# How hydrogen carrier gas slows silicon growth from silane

A silicon surface grows from SiH₄ in 1 Torr of H₂ at 600 °C. If a condition is changed, does the growth rate rise or fall, and by what factor? At each **Predict**, write down your answer before reading on.

## The model

Hydrogen atoms occupy a fraction $\theta$ of equivalent surface sites, at random and without interacting. An arriving H₂ or SiH₄ molecule needs two adjacent vacant sites, which it finds with probability $(1-\theta)^2$. Silane reaches the surface with flux $F$ and sticks on a vacant pair with probability $S_0$. Each molecule that sticks adds one Si atom and leaves the number of sites unchanged. The growth rate, in atoms per area and time, is

$$R=S_0F(1-\theta)^2 .$$

Each such molecule also brings the hydrogen of two H₂ molecules. With adsorption and desorption coefficients $k_a$ and $k_d$ and hydrogen pressure $P$, the steady balance is

$$k_aP(1-\theta)^2+2R=k_d\theta^2 .$$

Hence $\theta/(1-\theta)=\sqrt{KP(1+\varepsilon)}$, where $K=k_a/k_d$ and $\varepsilon=2S_0F/(k_aP)$. We take the limit $\varepsilon\to0$ in every state compared, so that equilibrium with the carrier sets the coverage:

$$\theta=\frac{\sqrt{KP}}{1+\sqrt{KP}},\qquad R=\frac{S_0F}{\left(1+\sqrt{KP}\right)^2}.$$

With $\beta=1/(k_BT)$, let $S_0=Ae^{-\beta E_a}$ and $K=K_0e^{\beta Q}$, with constant prefactors. Here $E_a$ is the sticking barrier and $Q>0$ is the heat of adsorption **per H₂ molecule**.

We assume $K$ = 9 Torr⁻¹ at the starting temperature, $Q$ = 2 eV and $E_a$ = 0.2 eV. All numerical results belong to this model. The starting coverage is $\theta_0$ = 0.750.

## A rule for estimates

**Predict:** if $KP$ rises by a small fraction, by what fraction does $R$ fall?

Differentiating $-2\ln(1+\sqrt{KP})$ brings a factor 2 from the two sites and a factor 1/2 from the square root. They cancel:

$$\left(\frac{\partial\ln R}{\partial\ln KP}\right)_{S_0F}=-\theta .$$

Let a finite change multiply $S_0F$ by $s$ and $KP$ by $e^u$. Holding the slope at its starting value gives an estimate of the ratio of new to old rate, and the rate law gives the full ratio:

$$r_{\rm est}=s\,e^{-\theta_0u},\qquad r=\frac{s}{\left(1-\theta_0+\theta_0e^{u/2}\right)^2}.$$

**Predict:** is the estimate too high or too low?

The curvature $d^2\ln(r/s)/du^2=-\theta(1-\theta)/2$ lies between $-1/8$ and 0. Taylor's theorem then gives

$$1\le r_{\rm est}/r\le e^{u^2/16},$$

so the estimate is too high for either sign of $u$.

## Change 1: hydrogen pressure

**Predict:** does doubling $P$ at fixed $T$ and $F$ halve the rate?

More hydrogen blocks more sites, so the rate falls. The order in H₂ pressure is $-\theta$, which lies between $-1$ and 0, so the rate falls by less than half. The estimate is $2^{-\theta_0}$ = 0.595. The full formula, with $s=1$ and $u=\ln2$, gives $r$ = 0.582.

**Predict:** what does a tenfold reduction of $P$ gain?

The estimate is $10^{\theta_0}$ = 5.62. The coverage drops to 0.487 along the way, which weakens the response, and the full ratio is 4.21. No pressure reduction can gain more than the bare-surface factor $(1-\theta_0)^{-2}$ = 16.

The plot below shows the full ratio $r$ and the estimate $r_{\rm est}$ against hydrogen pressure on logarithmic axes, at 600 °C and fixed $F$, with $\varepsilon\to0$ throughout. The estimate is the straight line of slope $-\theta_0$ that touches the full curve at the starting pressure of 1 Torr and lies above it on both sides. As $P$ falls and the surface empties, the full ratio bends toward the bare-surface limit of 16, while the estimate keeps rising past it.

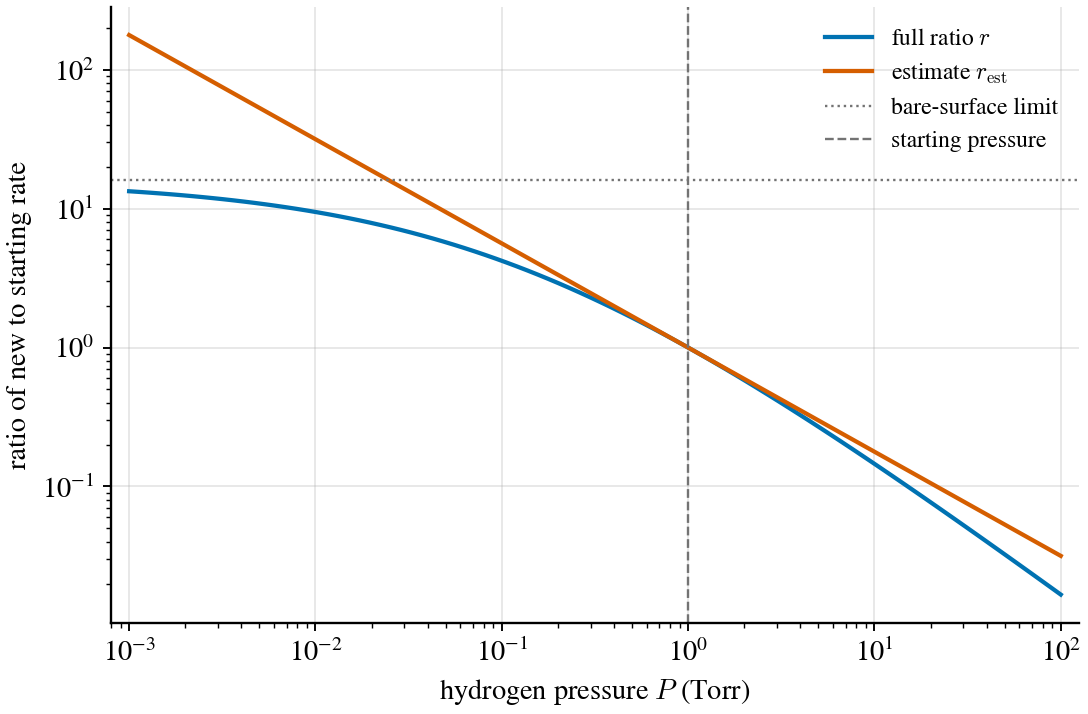

## Change 2: temperature

**Predict:** at fixed $F$ and $P$, is the Arrhenius slope set by $E_a$ alone?

Heating raises $S_0$ and also frees sites by lowering $K$. Both effects speed growth. Since $d\ln K/d\beta=Q$, the apparent activation energy is

$$E_{\rm app}=-\left(\frac{\partial\ln R}{\partial\beta}\right)_{F,P}=E_a+\theta Q .$$

It starts at 1.70 eV, most of it from the freeing of sites. For a rise of 25 K, the estimate is $e^{-E_{\rm app}\Delta\beta}$ = 1.88. With $s=e^{-E_a\Delta\beta}$ and $u=Q\Delta\beta$, the full ratio is 1.83. The coverage falls to 0.675 and $E_{\rm app}$ to 1.55 eV, so the Arrhenius plot flattens on heating.

## Change 3: hydrogen binding

**Predict:** what happens if $Q$ is lowered by 0.1 eV with everything else, including $K_0$, fixed?

Weaker binding empties sites, so growth speeds up. The change is measured against $k_BT$ = 0.0752 eV and gives $u=\beta\,\Delta Q$ = −1.33, with $s=1$. The estimate is 2.71 and the full ratio is 2.47.

## Change 4: silane flux

**Predict:** does doubling $F$ double the rate?

It does, because the carrier fixes $\theta$: here $u=0$ and $r=s=2$. This result rests on $\varepsilon\to0$. Keeping $\varepsilon$ in the balance gives the order $1-\theta\varepsilon/(1+\varepsilon)$ in flux, since silane then helps to block its own sites.

## Two changes together

**Predict:** double $P$ and heat at fixed $F$ until the coverage is back at $\theta_0$. Is the rate back at its starting value too?

Restoring the coverage requires $u=0$, so $\Delta\beta=-(\ln2)/Q$, a rise of 23.4 K. The same fraction of sites is vacant as before, but sticking on them has become more probable. The rate therefore ends higher, by the factor $r=s=2^{E_a/Q}$ = 1.07.